# Best absorbance for a precise optical flux reading

## Question

A collimated beam of metal atoms crosses a light beam at right angles. The flux of atoms is found from the fraction of light that the atoms absorb.

**(a)** Express the flux through the light signal.
**(b)** Find the relative error of the flux for a given noise of the signal.
**(c)** Derive the signal noise for photon counting, and write the relative error for shot noise and for constant detector noise.
**(d)** Find the absorbance and the transmission that minimise the relative error in each case.
**(e)** Apply the result to a strontium flux monitor whose photomultiplier is limited by shot noise.

## Premises and conventions

1. The atomic density $n$ is uniform over the light path $L$. The absorption cross section $\sigma$ has one value for all the light used and doesn't depend on the intensity. Light re-emitted by the atoms doesn't reach the detector.
2. The flux $J$ is the number of atoms per area and time through a plane normal to the atomic beam. The mean speed $\bar v$ of the atoms, averaged over their density, is known and fixed, as are $\sigma$ and $L$.
3. The signal $N$ is the number of counts in a time $\tau$, with mean $\bar N$ and standard deviation $s_N$. Without atoms the mean is $N_0$. This reference is known without noise and is held fixed when absorbances are compared.
4. Absorbance is natural: $A=\ln(N_0/\bar N)$. The transmission is $\bar N/N_0=e^{-A}$.
5. The error of the flux is the standard deviation obtained to first order in the fluctuation $N-\bar N$.

## Solution

### (a) Flux from the signal [3 marks]

In a layer $dx$ the light intensity $I$ changes by $dI=-\sigma n I\,dx$. Integration over the path gives

$$I(L)=I(0)\,e^{-\sigma nL}.$$

The mean count is proportional to the intensity that arrives, so $\bar N=N_0e^{-\sigma nL}$ and

$$A=\sigma nL .$$

All atoms move along the beam axis, so $J=n\bar v$. Eliminating $n$ gives

$$J=\frac{\bar v}{\sigma L}\,A=\frac{\bar v}{\sigma L}\,\ln\frac{N_0}{\bar N}.$$

The reading of the monitor is this formula with the measured count $N$ in place of $\bar N$.

### (b) Propagation of the signal noise [3 marks]

Since $N_0$ has no noise, $N$ is the one fluctuating quantity in the reading. Its derivative is

$$\frac{dJ}{dN}=-\frac{\bar v}{\sigma L}\,\frac1N .$$

To first order, the standard deviation of the reading is $s_J=|dJ/dN|\,s_N$, taken at $N=\bar N$. Division by $J=\bar vA/(\sigma L)$ removes the prefactor:

$$r\equiv\frac{s_J}{J}=\frac{s_N}{\bar N A}.$$

### (c) The two kinds of noise [5 marks]

**Shot noise.** Let the number $M$ of incident photons in the time $\tau$ be Poisson distributed with mean $\mu$. Each photon independently passes the atoms with probability $e^{-A}$, and a photon that has passed gives one count with probability $\eta$. Each incident photon is therefore counted with probability $q=\eta e^{-A}$. There are no dark counts and no dead time. The probability of $k$ counts is

$$P(k)=\sum_{M=k}^{\infty}\frac{e^{-\mu}\mu^M}{M!}\,\frac{M!}{k!\,(M-k)!}\,q^k(1-q)^{M-k}.$$

With $j=M-k$ the sum becomes an exponential series:

$$P(k)=\frac{e^{-\mu}(\mu q)^k}{k!}\sum_{j=0}^{\infty}\frac{[\mu(1-q)]^j}{j!}=\frac{e^{-\mu q}(\mu q)^k}{k!}.$$

The counts are thus Poisson distributed with mean $\bar N=\mu q=N_0e^{-A}$, where $N_0=\eta\mu$. The variance of a Poisson distribution equals its mean, so $s_N=\sqrt{\bar N}$. Inserting this in the result of (b),

$$r_{\text{shot}}=\frac{1}{A\sqrt{\bar N}}=\frac{1}{\sqrt{N_0}}\,\frac{e^{A/2}}{A}.$$

**Constant detector noise.** Here the noise of the signal is taken to be $s_N=s$, expressed in counts and independent of the light level, with no other contribution. Then

$$r_{\text{det}}=\frac{s}{\bar N A}=\frac{s}{N_0}\,\frac{e^{A}}{A}.$$

### (d) The minimum [5 marks]

Both errors are a constant times

$$f(A)=\frac{e^{bA}}{A},\qquad A>0,$$

with $b=1/2$ for shot noise and $b=1$ for constant detector noise. The derivative is

$$f'(A)=\frac{e^{bA}}{A^2}\,(bA-1).$$

The factor before the bracket is positive. Hence $f$ falls for $A<1/b$ and rises for $A>1/b$, and its single minimum on $A>0$ lies at

$$A_{\text{opt}}=\frac1b,\qquad f(A_{\text{opt}})=b\,e .$$

The two cases are:

| Noise | $A_{\text{opt}}$ | Transmission | Transmission in percent | Least relative error |
|---|---|---|---|---|
| Photon shot noise | 2 | $e^{-2}$ | 13.5 | $e/(2\sqrt{N_0})$ |
| Constant detector noise | 1 | $e^{-1}$ | 36.8 | $e\,s/N_0$ |

The different optima follow from the noise law. More absorption raises $A$ in the denominator of $r=s_N/(\bar NA)$, but lowers $\bar N$. Under shot noise $s_N$ falls with the signal as $\sqrt{\bar N}$, which offsets part of the loss and moves the optimum to a larger absorbance.

The absorbance $A$ is varied in the plot at fixed $N_0$ and $s$, and each relative error is divided by its own least value. Each curve has a single minimum, at $A=2$ for shot noise and at $A=1$ for constant detector noise. At the optimum of the other case, the error is 1.21 times its least value for shot noise and 1.36 times for detector noise.

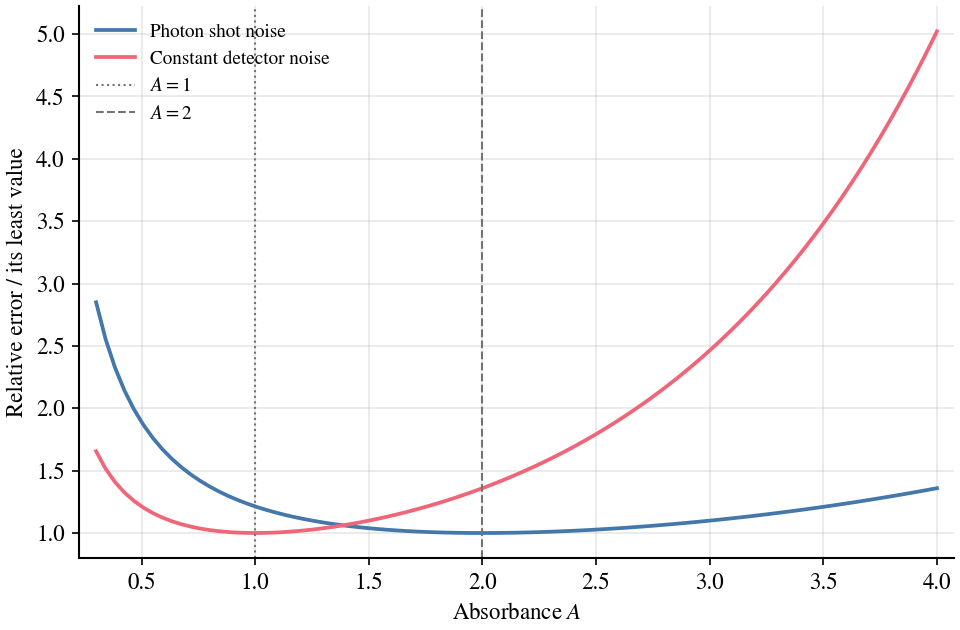

By $A=\sigma LJ/\bar v$, the shot-noise optimum can be read in two ways. For a given flux the best path is $L=2\bar v/(\sigma J)$. For a given path the flux read with the least relative error is

$$J_{\text{opt}}=\frac{2\bar v}{\sigma L}.$$

### (e) Strontium flux monitor [4 marks]

The model monitor has a light path of 10 cm through the atomic beam and a counting time of 1 s. The assumed cross section is 2 × 10⁻¹¹ cm$^2$, and the assumed count rate without atoms is 10⁶ s$^{-1}$. The photomultiplier works as a photon counter under the shot-noise premises of (c).

The beam consists of single strontium atoms of mass $m=$ 87.62 amu. They leave a vapour in equilibrium at $T=$ 700 K through a small opening, without collisions, and a narrow range of directions is selected. The density of atoms per unit speed in the beam is then proportional to $v^2e^{-mv^2/(2k_BT)}$. With $u=v\sqrt{m/(2k_BT)}$, the mean speed is

$$\bar v=\sqrt{\frac{2k_BT}{m}}\;\frac{\int_0^\infty u^3e^{-u^2}du}{\int_0^\infty u^2e^{-u^2}du}
=\sqrt{\frac{2k_BT}{m}}\;\frac{1/2}{\sqrt\pi/4}=\sqrt{\frac{8k_BT}{\pi m}} .$$

This gives $\bar v=$ 411 m/s. The flux read with the least relative error is

$J_{\text{opt}}=2\bar v/(\sigma L)=$ 4.11 × 10¹⁴ cm$^{-2}$ s$^{-1}$,

at an atomic density $n=J_{\text{opt}}/\bar v=$ 1.00 × 10¹⁰ cm$^{-3}$.

The reference count is $N_0=$ 1.00 × 10⁶, and the mean count at the optimum is $N_0e^{-2}=$ 1.35 × 10⁵. The least relative error is therefore

$r_{\text{shot}}=e/(2\sqrt{N_0})=$ 0.136 percent,

which corresponds to a standard deviation of 5.59 × 10¹¹ cm$^{-2}$ s$^{-1}$ in the flux.

The formula of (c) gives the errors at other fluxes for the same path and reference count:

| $J/J_{\text{opt}}$ | $A$ | Mean count | Relative error in percent |
|---|---|---|---|
| 1/4 | 1/2 | 6.07 × 10⁵ | 0.257 |
| 1/2 | 1 | 3.68 × 10⁵ | 0.165 |
| 1 | 2 | 1.35 × 10⁵ | 0.136 |
| 2 | 4 | 1.83 × 10⁴ | 0.185 |

At absorbance 1, the optimum for constant detector noise, this shot-noise-limited monitor has a relative error 1.21 times its least value. **Its best working point is absorbance 2, a transmission of 13.5 percent.**